# Redundant residue numbers: detecting $r$ errors is not correcting them

The attempt below concludes that $r$ redundant moduli correct $r$ residue errors. That conclusion is **wrong**. The guarantee is $r$ errors detected or $\lfloor r/2\rfloor$ corrected.

## Premises and setting

- The moduli $2\le m_1<\dots<m_n$ are pairwise coprime, with $n=k+r$ and $k,r\ge1$.
- Legitimate numbers are the integers $0\le X<M=m_1\cdots m_k$. Each is stored as its residues $x_i=X\bmod m_i$.
- A word is any list $y=(y_1,\dots,y_n)$ of integers with $0\le y_i<m_i$. There are $M_T=m_1\cdots m_n$ words.
- An error replaces one residue by another value in its range. The decoder is fault-free and is not told the error positions.
- The distance $d$ counts the positions in which two words differ, and it obeys the triangle inequality. Inside $d$, a number stands for its word.
- Chinese remainder theorem (CRT): residues for pairwise coprime moduli fix one and only one nonnegative integer below the product of those moduli.

Setting: moduli 13, 15, 16 and redundant moduli 17, 19. Hence $k=3$, $r=2$, $M$ = 3120 and $M_T$ = 1.01 × 10⁶.

## The attempt (wrong)

1. Store $X$ and read back a word $y$ with at most $r$ errors.
2. At least $n-r=k$ residues are intact.
3. The product of any $k$ moduli is at least $M$. By the CRT, any $k$ intact residues determine $X$.
4. So search for a legitimate number that agrees with $y$ in at least $k$ positions. The number found is $X$.
5. **Wrong answer:** $r$ errors are correctable, so the setting corrects every double error.

## The symptom

**There are too few words.** A decoder returns one number per word. If line 5 held, the sets of words within distance 2 of different legitimate numbers would be disjoint.

Residue $i$ has $m_i-1$ wrong values. The numbers of single-error and double-error patterns are therefore

$$E_1=\sum_i(m_i-1),\qquad E_2=\sum_{i<j}(m_i-1)(m_j-1).$$

Here $E_1$ = 75 and $E_2$ = 2240. Each legitimate number would need $1+E_1+E_2$ = 2316 words of its own. The supply per number is $M_T/M$ = 323. The claim needs 7.17 times as many words as exist.

This count of words is plotted against the largest modulus $m_5$, with the other moduli held at 13, 15, 16 and 17; only integers $m_5$ coprime to these are admissible. The supply $M_T/M$ stays above the $1+E_1$ words needed to correct one error and below the $1+E_1+E_2$ needed to correct two. Enlarging $m_5$ does not rescue the claim, because the demand grows along with the supply.

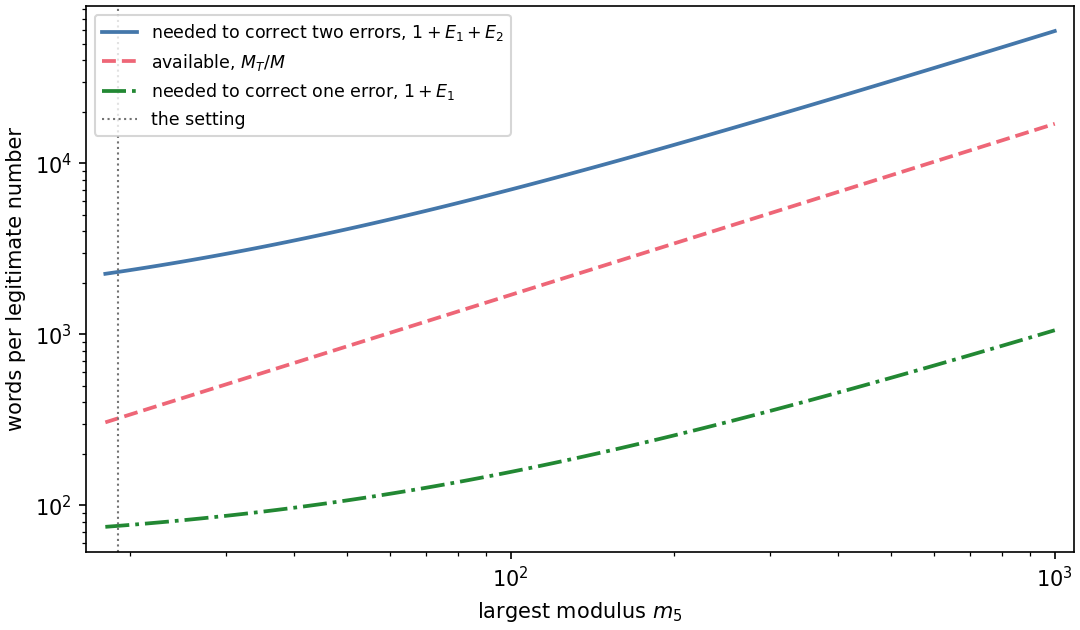

**Two numbers collide.** Take $X$ = 1000 and $X'=X+m_1m_2$ = 1195. Both are legitimate, and they share their first two residues. Corrupt the third and fourth residues of $X$ as shown in bold.

| Word | mod 13 | mod 15 | mod 16 | mod 17 | mod 19 |
|---|---|---|---|---|---|
| $X$ | 12 | 10 | 8 | 14 | 12 |
| $y$ | 12 | 10 | **11** | **5** | 12 |
| $X'$ | 12 | 10 | 11 | 5 | 17 |

Now $d(X,y)=2$ and $d(X',y)=1$. Both numbers pass the search in line 4. Preferring the nearer one returns $X'$, which was not stored.

## The faulty line

Line 4 is at fault. Lines 2 and 3 show that $X$ is among the candidates. They do not show that it is the sole candidate, because $k$ positions that agree with a candidate need not be $k$ intact positions.

In fact the search succeeds for every word: the first $k$ residues, right or wrong, define a number below $M$. So **every word lies within distance $r$ of a legitimate number**, and finding one proves nothing about the stored value.

Line 3 does recover $X$ if the $r$ bad positions are known and can be discarded. That is erasure correction, and it uses information the premises withhold.

## The mended derivation

**Minimum distance.** Let $X\ne X'$ be legitimate, so that $0<|X-X'|<M$.

1. Their residues agree at position $i$ if and only if $m_i$ divides $X-X'$.
2. Suppose they agree at $k$ positions. By coprimality, the product of those $k$ moduli divides $X-X'$.
3. That product is at least $M$, the product of the $k$ smallest moduli. This contradicts $0<|X-X'|<M$.
4. They therefore agree in at most $k-1$ positions and differ in at least $n-(k-1)=r+1$.

The legitimate pair $0$ and $m_1\cdots m_{k-1}$ (an empty product is 1) agrees in the first $k-1$ positions and attains the bound. Thus

$$d_{\min}=r+1.$$

**Decoding rule.** Choose integers $0\le t\le s$ with $t+s\le r$. Output the legitimate number within distance $t$ of $y$ if there is one, and raise a flag otherwise.

If at most $s$ errors occurred, every legitimate $X'\ne X$ satisfies

$$d(X',y)\ge d(X,X')-d(X,y)\ge r+1-s>t.$$

No wrong number is output. Up to $t$ errors are corrected, and from $t+1$ to $s$ errors are flagged. The two extreme choices are:

- $t=0$, $s=r$: **up to $r$ errors are detected.**
- $t=s=\lfloor r/2\rfloor$: **up to $\lfloor r/2\rfloor$ errors are corrected.**

**Neither limit can be raised.** Take a pair at distance $r+1$. Then $r+1$ errors can turn one into the other undetected.

For correction with $\lfloor r/2\rfloor<t\le r$, copy $t$ of the differing residues from $X'$ into the word of $X$. The result lies at distance $t$ from $X$ and at distance $r+1-t\le t$ from $X'$. Any decoder fails for one of the two.

**Single-error decoder for the setting.** Let $Y<M_T$ be the CRT value of the whole word. Then

$$Y_i=Y\bmod(M_T/m_i)$$

matches $y$ at every position other than $i$. A legitimate number lies within distance 1 of $y$ if and only if some $Y_i<M$, and that $Y_i$ is the number.

The word $y$ above has $Y$ = 160315.

| Modulus dropped | 13 | 15 | 16 | 17 | 19 |
|---|---|---|---|---|---|
| $Y_i$ | 5275 | 25947 | 34345 | 41755 | 1195 |

The last entry alone is below $M$. The output 1195 is right if $X'$ suffered one error and wrong if $X$ suffered two. A decoder with $t=0$ flags the word in both cases, since $Y\ge M$.

## Size of the error in the setting

The distance is 3. The attempt claims 2 correctable errors where the guarantee is 1, **an overstatement by a factor of 2**. Correcting every double error requires $r\ge4$ redundant moduli.

For the fractions below, take all legitimate numbers and all double-error patterns as equally likely. This gives $ME_2$ equally likely cases.

**Double errors that can be corrected.** A decoder that handles all error-free and single-error words correctly has committed $M(1+E_1)$ words. Each remaining word can rescue at most one double-error case. Each can rescue one, since it lies at distance 2 from some legitimate number. The best success fraction is

$$f_{\text{best}}=\frac{M_T/M-1-E_1}{E_2}.$$

This is 247/2240, or 11.0 %. The attempt promises success in every case, yet the best such decoder fails in 89.0 % of them.

**Double errors that the $t=1$ decoder miscorrects.** A miscorrection needs $d(X,y)=2$ and $d(X',y)=1$, which forces $d(X,X')=3$. Each ordered pair at distance 3 gives three such words, one for each choice of two residues to copy from $X'$.

Such a pair agrees in two positions $i<j$. Its difference is therefore $\pm\ell P_{ij}$, with $P_{ij}=m_im_j$ and $1\le\ell\le q_{ij}=\lfloor(M-1)/P_{ij}\rfloor$. Each sign occurs for $M-\ell P_{ij}$ ordered pairs. No pair is counted twice, because three agreements are impossible. The number of ordered pairs is

$$N_3=2\sum_{i<j}\sum_{\ell=1}^{q_{ij}}(M-\ell P_{ij})=\sum_{i<j}q_{ij}\left[2M-P_{ij}(q_{ij}+1)\right],$$

which gives $N_3$ = 360154. The miscorrected fraction is

$$f_{\text{mis}}=\frac{3N_3}{ME_2}.$$

The $t=1$ decoder thus returns a wrong number without a flag for 15.5 % of double errors and flags the other 84.5 %. These five moduli guarantee either detection of two errors or correction of one. Guaranteeing both at once needs $t=1$ and $s=2$, hence $r\ge3$.